Appendix: Shear strain and valley repopulation in Si:Sb under [110] stress

The Wilson–Feher result expresses the level splitting and the hyperfine constant of a stressed donor through one valley shift. Under [110] stress the crystal is also sheared, and the usual linear relation between stress and valley shift assumes that this shear leaves the valley energies unchanged. This appendix drops that assumption.

1. The result and its premises

The donor state is a combination of six valley states with real coefficients αᵢ. The valley states have equal amplitudes at the Sb nucleus, and every two different valleys are coupled by −Δ, with Δ > 0. Stress changes neither these amplitudes nor the couplings. The electron occupies the lowest state.

Without stress the symmetric state A1, with all αᵢ = 1/√6, lies W = 6Δ below the other five states. Take the energy of those five, which include the doublet E, as zero. Let stress shift the two z valleys by s relative to the four x and y valleys, and write s = 3xΔ, so that x > 0 means a raised z pair. A common shift of all valleys is left out.

A1 contains the symmetric combination a of the four valleys and the symmetric combination b of the z pair. In the basis (a, b) the Hamiltonian has the elements

H_aa = −4Δ, H_bb = −2Δ + s, H_ab = −2√2 Δ.

Its eigenvalues are

E± = ½[s − W ± √(W² + 2Ws/3 + s²)].

With s = xW/2, the two mixed levels are therefore split by

E₊ − E₋ = 6Δ √Q, where Q = 1 + x/3 + x²/4.

The lower eigenvalue does not exceed either diagonal element, so it lies below 0 and below s, the energies of the four remaining states. It is the ground level.

The isotropic hyperfine constant A is proportional to the electron density at the nucleus, hence to (Σαᵢ)². Relative to its unstressed value A₀ it equals the weight of A1 in the ground state. Since W multiplies −|A1⟩⟨A1| in the Hamiltonian, the Hellmann–Feynman theorem gives this weight as −∂E₋/∂W at fixed s:

A/A₀ = ½[1 + (1 + x/6)/√Q].

The limits are 2/3 for x → +∞, where four valleys share the electron, and 1/3 for x → −∞, where two do.

2. Where the assumption enters

Let X be the uniaxial stress along [110], positive for tension. In the cubic axes σ_xx = σ_yy = σ_xy = X/2, and the other components vanish. Hooke's law gives, with tensor strains,

e_zz − e_xx = −X/[2(C₁₁ − C₁₂)], e_xy = X/(4C₄₄).

The linear valley shift with deformation potential Ξ is s = Ξ(e_zz − e_xx), so

x = −ΞX/[6Δ(C₁₁ − C₁₂)].

The strain e_xy is absent from this expression. The assumption thus enters in the step from X to x, while the dependence of A/A₀ on x holds for any origin of the shift.

3. The shear shift

Describe the z pair by a two-band model near the zone-boundary point X_z. Let q be the distance from X_z along z, in units of the distance to an unstrained minimum. Two bands cross at q = 0, their separation at q = ±1 is G, and shear couples them by Ξ′e_xy. In units of G/2 the Hamiltonian has diagonal elements q²/2 ± q and off-diagonal element η = 2Ξ′e_xy/G. The lower band is

ε(q) = q²/2 − √(q² + η²).

For |η| < 1 its minima satisfy q² + η² = 1, and their energy is −½ − η²/2. The points q = 1 and q = −1 represent the two opposite z valleys, so both fall by the same amount:

δs = −(G/2)(η²/2) = −(Ξ′e_xy)²/G.

By cubic symmetry the corresponding terms for the x and y pairs contain e_yz and e_zx, which vanish here. Dividing δs by 3Δ and eliminating X in favour of x gives

δx = −ρx², ρ = (3/4)(Δ/G)(Ξ′/Ξ)²[(C₁₁ − C₁₂)/C₄₄]².

4. The first correction

Differentiation of the hyperfine ratio gives d(A/A₀)/dx = −x/(9Q^(3/2)). To first order in δx,

δ(A/A₀) = ρx³/(9Q^(3/2)).

The splitting changes by

δ(E₊ − E₋) = −Δρx²(1 + 3x/2)/√Q.

Under compression x is positive, the shear works against the linear shift, and A/A₀ is raised. Under tension both shifts lower the z pair, and A/A₀ is reduced further.

For small stress, insertion of x − ρx² into the hyperfine ratio yields

A/A₀ = 1 − x²/18 + (1 + 6ρ)x³/54 + …

The quadratic term is unchanged. The shear first appears in the cubic term, which it multiplies by 1 + 6ρ.

5. Size for a model of Si:Sb

The elastic constants are compiled values for silicon (Oses 2018, temperature not stated): C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa. The other parameters are assumed: W = 12 meV, Ξ = 9 eV, Ξ′ = 14 eV and G = 0.5 eV. The results below are those of this model.

They give ρ = 0.0119, so the shear increases the cubic coefficient by 7.1 percent. For four stresses, the hyperfine ratio without shear, its first-order correction, and the ratio recalculated with x + δx are:

X = −0.5 GPa: x = 3.69; without shear 0.8403; correction 0.0050; recalculated 0.8454.

X = −0.2 GPa: x = 1.47; without shear 0.9366; correction 0.0015; recalculated 0.9381.

X = 0.2 GPa: x = −1.47; without shear 0.8676; correction -0.0039; recalculated 0.8637.

X = 0.5 GPa: x = −3.69; without shear 0.6082; correction -0.0117; recalculated 0.5969.

At the strongest compression the linear shift is s = 22.1 meV and the shear shift is δs = −0.969 meV. The splitting of the mixed levels, 28.5 meV without shear, changes by −0.889 meV to first order. The correction to A/A₀ amounts to 3.1 percent of the stress-induced reduction 1 − A/A₀. At the strongest tension the corresponding fraction is 3.0 percent, now as an addition to the reduction.

The shear changes A/A₀ more strongly under tension than under compression of equal size. The curves show this change against the stress X along [110], once as the difference between the ratios recalculated with x + δx and without shear, and once to first order, with W = 12 meV, Ξ = 9 eV, Ξ′ = 14 eV and G = 0.5 eV held fixed. Both are flat around X = 0, where the correction starts with the cubic term, and they separate most visibly at the strongest tension, where the first-order expression slightly overestimates the reduction.

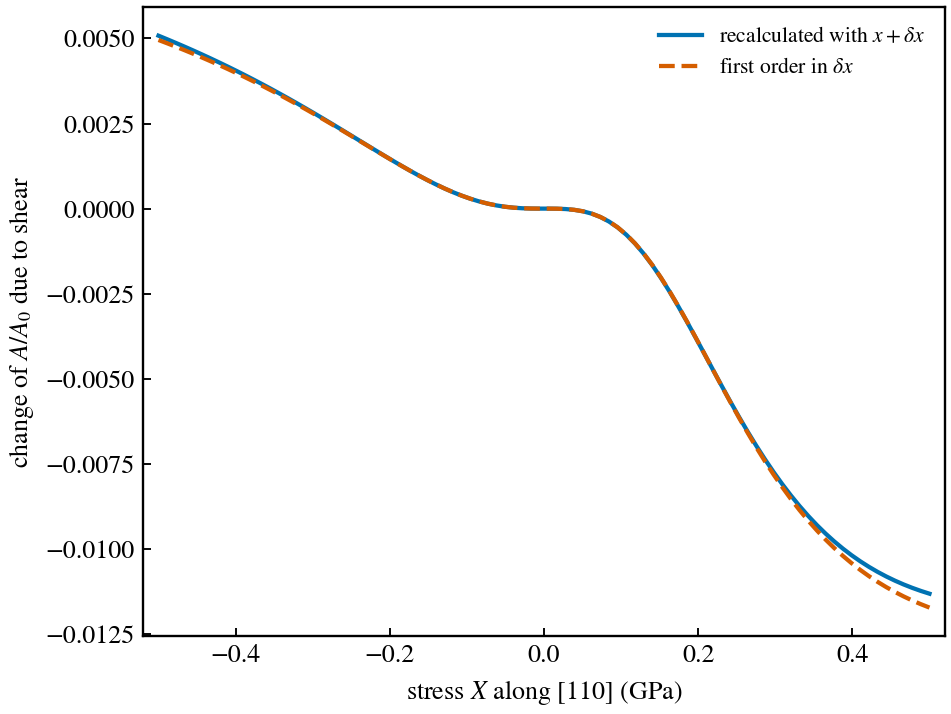

6. Separating the shear term

A stress X′ along [001] produces no shear in the cubic axes and gives e_zz − e_xx = X′/(C₁₁ − C₁₂). The choice X′ = −X/2 therefore reproduces the linear shift caused by X along [110]. Under the stated premises, the first-order difference between the two hyperfine ratios is

(A/A₀)[110], X − (A/A₀)[001], −X/2 = ρx³/(9Q^(3/2)).

In this difference the repopulation due to the linear shift cancels, and the shear correction remains.